# Zero bending of a multilayer-coated mask blank

**Conventions.** The substrate is an isotropic, linearly elastic plate of thickness $H$, Young's modulus $E$ and Poisson ratio $\nu$. The coordinate $z$ runs along its normal from its mid-plane towards the front face, which carries the multilayer. Tension is positive. The stress $\sigma$ of a film is the equal in-plane stress in both directions that it has while the substrate is held flat and unstrained. After release the plate is free of external forces and moments, and its deflections are small. The curvature $\kappa$ is the change from the uncoated shape. It is positive when the front face becomes concave, so that a point at distance $r$ from the centre moves by $w=\kappa r^2/2$ along $+z$. Forces are counted per unit width.

## Problem 1. The force of the stack

The front face carries $N$ periods, each made of a layer 1 (stress $\sigma_1$, thickness $h_1$) and a layer 2 ($\sigma_2$, $h_2$), and one buffer film ($\sigma_b$, $h_b$).

(a) Find the ratio $M$ of stress to strain when both in-plane strains are equal and the faces are free of normal stress.

(b) Find the force per unit width $F$ of the front stack while the substrate is held flat, and the mean stress $\sigma_m$ of the multilayer.

### Solution

(a) With $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{zz}=0$, Hooke's law gives

$$\varepsilon=\frac{\sigma-\nu\sigma}{E}\quad\Rightarrow\quad M=\frac{\sigma}{\varepsilon}=\frac{E}{1-\nu}.$$

This is the biaxial modulus.

(b) The force per unit width is the integral of the stress over the thickness. The stress is constant in each layer, so each layer contributes stress times thickness. A period contributes $\sigma_1h_1+\sigma_2h_2$, and the periods are equal. Hence

$$F=F_m+\sigma_bh_b,\qquad F_m=N(\sigma_1h_1+\sigma_2h_2).$$

The multilayer has the thickness $h_m=N(h_1+h_2)$, and its mean stress is

$$\sigma_m=\frac{F_m}{h_m}=\frac{\sigma_1h_1+\sigma_2h_2}{h_1+h_2}.$$

Two layers of opposite stress therefore cancel part of each other's force within every period.

## Problem 2. Release of the coated plate

Let $\sigma_0(z)$ be the stress in the held state, zero in the substrate and equal to the film stress in each film. Let $M(z)$ be the local biaxial modulus. The films stay bonded, and normals to the mid-plane stay straight and normal.

(a) Find the strain added on release in terms of $\kappa$ and the mid-plane strain $\varepsilon_0$.

(b) Find $\kappa$ and $\varepsilon_0$ from the balance of force and moment.

### Solution

(a) The displacement along $x$ is the uniform stretch plus the tilt of the normal:

$$u_x=\varepsilon_0x-z\frac{\partial w}{\partial x}=(\varepsilon_0-\kappa z)\,x.$$

The same form holds along $y$, and the shear vanishes because $\partial^2w/\partial x\,\partial y=0$. Both in-plane strains are thus $\varepsilon_0-\kappa z$. For $\kappa>0$ the material near the concave front face is shortened relative to the mid-plane, as the sign convention requires.

(b) After release the stress is

$$\sigma(z)=\sigma_0(z)+M(z)\,(\varepsilon_0-\kappa z).$$

Define the integrals over the whole thickness, films included:

$$A=\int M\,dz,\quad B=\int Mz\,dz,\quad D=\int Mz^2\,dz,\quad P=\int\sigma_0\,dz,\quad Q=\int\sigma_0z\,dz.$$

No external force or moment acts, so $\int\sigma\,dz=0$ and $\int\sigma z\,dz=0$:

$$P+A\varepsilon_0-B\kappa=0,\qquad Q+B\varepsilon_0-D\kappa=0.$$

The first equation gives $\varepsilon_0=(B\kappa-P)/A$. Inserted in the second, it yields

$$\kappa=\frac{AQ-BP}{AD-B^2},\qquad \varepsilon_0=\frac{BQ-DP}{AD-B^2}.$$

The denominator is positive, since

$$AD-B^2=\tfrac12\iint M(z)M(z')(z-z')^2\,dz\,dz'>0.$$

The plate therefore stays unbent if and only if $AQ=BP$.

## Problem 3. The thin-film limit

(a) All films lie on the front face. Multiply all their thicknesses by a common factor $t$ and let $t\to0$ at fixed stresses and moduli. Find $\kappa$ and $\varepsilon_0$ to first order in $t$.

(b) Check the result with a single film of thickness $h$ and stress $\sigma$ whose biaxial modulus equals that of the substrate, without taking the limit first.

### Solution

(a) From here on $M$ without an argument is the substrate's modulus $E/(1-\nu)$. The substrate alone gives $A=MH$, $B=0$ and $D=MH^3/12$, and the films change each of these by terms of order $t$. The force is $P=F$, of order $t$. Every film lies at $z=H/2$ up to a distance of order $t$, so

$$Q=\frac{FH}{2}+O(t^2).$$

The product $BP$ is of order $t^2$ and drops out. What remains is

$$\kappa=\frac{MH\cdot FH/2}{M^2H^4/12}=\frac{6F}{MH^2}=\frac{6(1-\nu)F}{EH^2},\qquad \varepsilon_0=-\frac{F}{MH}.$$

The first expression is Stoney's formula. A tensile stack ($F>0$) makes the front face concave and contracts the mid-plane. The moduli of the films have dropped out, and so has the order in which the films lie on each other.

(b) Write $T=H+h$. The integrals are

$$A=MT,\quad B=\frac{MhT}{2},\quad P=\sigma h,\quad Q=\frac{\sigma hT}{2}.$$

The combination $AD-B^2$ does not depend on the origin of $z$, because the double integral of Problem 2 contains differences of positions alone. Evaluated about the middle of a uniform plate of thickness $T$, it is $M^2T^4/12$. The numerator is

$$AQ-BP=\frac{MT\sigma h}{2}(T-h)=\frac{MT\sigma hH}{2}.$$

Hence

$$\kappa=\frac{6\sigma hH}{M(H+h)^3}=\frac{6\sigma h}{MH^2}\left(1+\frac hH\right)^{-3}.$$

For $h/H\to0$ this becomes $6F/(MH^2)$ with $F=\sigma h$, in agreement with part (a).

## Problem 4. A stress buffer on the front face

(a) State the condition for zero bending in the thin-film limit and solve it for the buffer thickness.

(b) The buffer force misses its target by a relative error $\eta$. Find the curvature.

(c) The buffer lies between substrate and multilayer, and its force balances that of the multilayer. Treat the multilayer as a uniform film with stress $\sigma_m$. Find the leading curvature that remains beyond the thin-film limit.

### Solution

(a) By Problem 3, $\kappa=0$ is equivalent to $F=0$:

$$\boxed{N(\sigma_1h_1+\sigma_2h_2)+\sigma_bh_b=0}\qquad\Rightarrow\qquad h_b=-\frac{N(\sigma_1h_1+\sigma_2h_2)}{\sigma_b}.$$

A positive thickness requires that $\sigma_b$ and the mean stress of the multilayer have opposite signs. The condition contains neither $H$, $E$ nor $\nu$. These set how strongly the plate bends when the condition is missed.

(b) The buffer force is now $-(1+\eta)F_m$, and the sum is $F=-\eta F_m$. With $\kappa_m=6F_m/(MH^2)$ for the multilayer alone,

$$\kappa=-\eta\,\kappa_m.$$

A buffer that is too strong reverses the original bending, and one that is too weak leaves part of it.

(c) Now $P=0$, so Problem 2 gives $\kappa=AQ/(AD-B^2)$. The two opposite forces act at the middles of their films:

$$Q=F_m\left(\frac H2+h_b+\frac{h_m}2\right)-F_m\left(\frac H2+\frac{h_b}2\right)=\frac{F_m(h_m+h_b)}{2}.$$

To leading order $A/(AD-B^2)=1/D=12/(MH^3)$, and therefore

$$\kappa_{\rm res}=\frac{6F_m(h_m+h_b)}{MH^3}=\kappa_m\,\frac{h_m+h_b}{H}.$$

The remainder is smaller than the original curvature by the ratio of film thickness to substrate thickness. It vanishes in the thin-film limit, as part (a) demands.

## Problem 5. A balancing film on the back face

A film of stress $\sigma_c$ and thickness $h_c$ covers the back face. Its force is $G=\sigma_ch_c$. The front stack has the force $F$.

(a) Find $\kappa$ and $\varepsilon_0$ in the thin-film limit, and the condition for zero bending.

(b) Compare the stretch of the mid-plane with that of a plate balanced by a front buffer.

(c) The front carries the multilayer alone, again treated as uniform, with biaxial modulus $M_m$. The back film has the modulus $M_c$ and satisfies the condition of part (a). Find the leading remaining curvature.

### Solution

(a) The back film lies at $z=-H/2$ in this limit. Its force enters $P$ with a plus sign, but its moment enters $Q$ with a minus sign:

$$P=F+G,\qquad Q=\frac H2(F-G).$$

As in Problem 3, $\kappa=Q/D$ and $\varepsilon_0=-P/A$ with the substrate's $A$ and $D$:

$$\kappa=\frac{6(1-\nu)(F-G)}{EH^2},\qquad \varepsilon_0=-\frac{(1-\nu)(F+G)}{EH}.$$

Zero bending requires equal forces of the same sign on the two faces:

$$\boxed{N(\sigma_1h_1+\sigma_2h_2)+\sigma_bh_b=\sigma_ch_c}$$

A compressive front stack thus needs a compressive back film. A back film with $G=-F$ gives $F-G=2F$ and doubles the bending.

(b) For the balanced back film $G=F$, and $\varepsilon_0=-2F/(MH)$. For the front buffer the total force is zero, and so is $\varepsilon_0$. The front buffer removes the load from the substrate, while the back film makes the load symmetric. The substrate stays flat but is stretched or compressed twice as much as by the front stack alone.

(c) With $F=G=F_m$ the integrals are, to the order needed,

$$P=2F_m,\qquad Q=\frac{F_m(h_m-h_c)}2,\qquad B=\frac H2(M_mh_m-M_ch_c).$$

Here $Q$ follows from the lever arms $(H+h_m)/2$ and $(H+h_c)/2$. Now $BP$ is of the same order as $AQ$ and must be kept:

$$AQ-BP=MHF_m\left[\frac{h_m-h_c}2-\frac{M_mh_m-M_ch_c}{M}\right].$$

Division by $AD-B^2\to M^2H^4/12$ gives

$$\kappa_{\rm res}=\frac{\kappa_m}{H}\left[h_m-h_c-\frac{2(M_mh_m-M_ch_c)}{M}\right].$$

The first difference comes from unequal lever arms. The second comes from the shift of the elastic centre of the plate, which matters here because the total force $P$ is not zero.

## Problem 6. Mask blank with a CrN film on its back face

A model mask blank has the thickness $H=$ 6.35 mm and the side length $L=$ 150 mm. Its front carries $N=$ 40 periods of molybdenum (layer 1, 2.8 nm) and silicon (layer 2, 4.2 nm), without a front buffer. The back carries a CrN film. The following parameters are assumed, and the results are those of the model:

- film stresses $\sigma_1=$ 0.2 GPa, $\sigma_2=$ −0.7 GPa and, for the CrN film, $\sigma_c=$ −1.0 GPa;
- substrate constants $E=$ 70 GPa and $\nu=$ 0.2;
- biaxial moduli $M_m=$ 250 GPa for the multilayer and $M_c=$ 300 GPa for the CrN film.

The bow $\delta$ is the height of the middle of an edge above the centre of the plate.

(a) Find the bow without the CrN film.

(b) Find the CrN thickness for zero bending, and compare the result with a film of the same thickness and opposite stress.

(c) The bow must stay within $\pm$ 20 nm. Find the permitted error of the CrN thickness, and the permitted relaxation of the multilayer stress during use, each taken alone.

(d) Find the bow that remains beyond the thin-film limit.

### Solution

(a) The force of the multilayer is

$$F_m=N(\sigma_1h_1+\sigma_2h_2),$$

which is −95.2 N/m. The stack is compressive as a whole. The substrate's biaxial modulus is 87.5 GPa, and the curvature $\kappa_m=6F_m/(MH^2)$ is −1.62 × 10⁻⁴ m⁻¹. The middle of an edge lies at $r=L/2$, so

$$\delta_m=\frac{\kappa_mL^2}{8}=\frac{3F_mL^2}{4MH^2}.$$

The value is −455 nm. The negative sign means a convex front face.

(b) With $h_b=0$ the condition of Problem 5 gives

$$h_c=\frac{N(\sigma_1h_1+\sigma_2h_2)}{\sigma_c},$$

which is 95.2 nm. The thickness is positive because both stresses are compressive. The change of side length is $\varepsilon_0L$, with $\varepsilon_0$ from Problem 5. In the thin-film limit the three cases are:

| Back face | $F-G$ | Bow (nm) | Change of side length (nm) |
|---|---|---|---|
| bare | $F_m$ | −455 | 25.7 |
| CrN, compressive | $0$ | 0 | 51.4 |
| same thickness, tensile | $2F_m$ | −911 | 0 |

The balanced blank is flat and slightly longer than the uncoated one. The tensile film cancels the stretch and doubles the bow.

The bow rises linearly with the thickness of the compressive CrN film and crosses zero at 95.2 nm, beyond which the front face is concave; a tensile film only makes the blank more convex. The curves show the thin-film bow for $\sigma_c=$ −1.0 GPa and for the opposite stress, with the multilayer force fixed at $F_m=$ −95.2 N/m and the substrate at $H=$ 6.35 mm, $L=$ 150 mm and $M=$ 87.5 GPa.

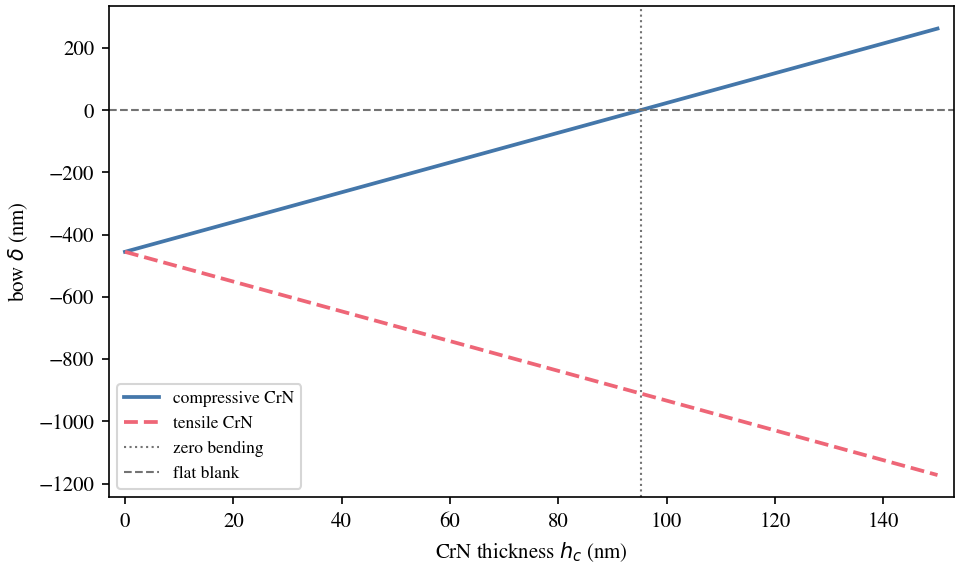

(c) The bow is proportional to $F-G$. A limit $\delta_{\max}$ on its magnitude therefore means

$$|F-G|\le\frac{4MH^2\delta_{\max}}{3L^2},$$

which is 4.18 N/m. At fixed CrN stress the permitted thickness error follows after division by $|\sigma_c|$ and is $\pm$ 4.18 nm.

Let the multilayer force relax during use from $F_m$ to $(1-f)F_m$, while the CrN film keeps its force $G=F_m$. Then $F-G=-fF_m$, and the bow is $-f\delta_m$. The limit is reached at

$$f=\frac{\delta_{\max}}{|\delta_m|},$$

which is 4.39 %. The bow is then positive: the back film has become the stronger one, and the front face turns concave.

(d) The bracket of Problem 5(c), divided by $H$, is −1.20 × 10⁻⁴. Multiplied by $\delta_m$, it gives a remaining bow of 0.0547 nm. This is less than one hundredth of the permitted bow, so the thin-film condition suffices for this model blank. Its CrN film is to be deposited with a thickness of 95.2 nm, and the blank is flat when

$$N(\sigma_1h_1+\sigma_2h_2)-\sigma_ch_c=0.$$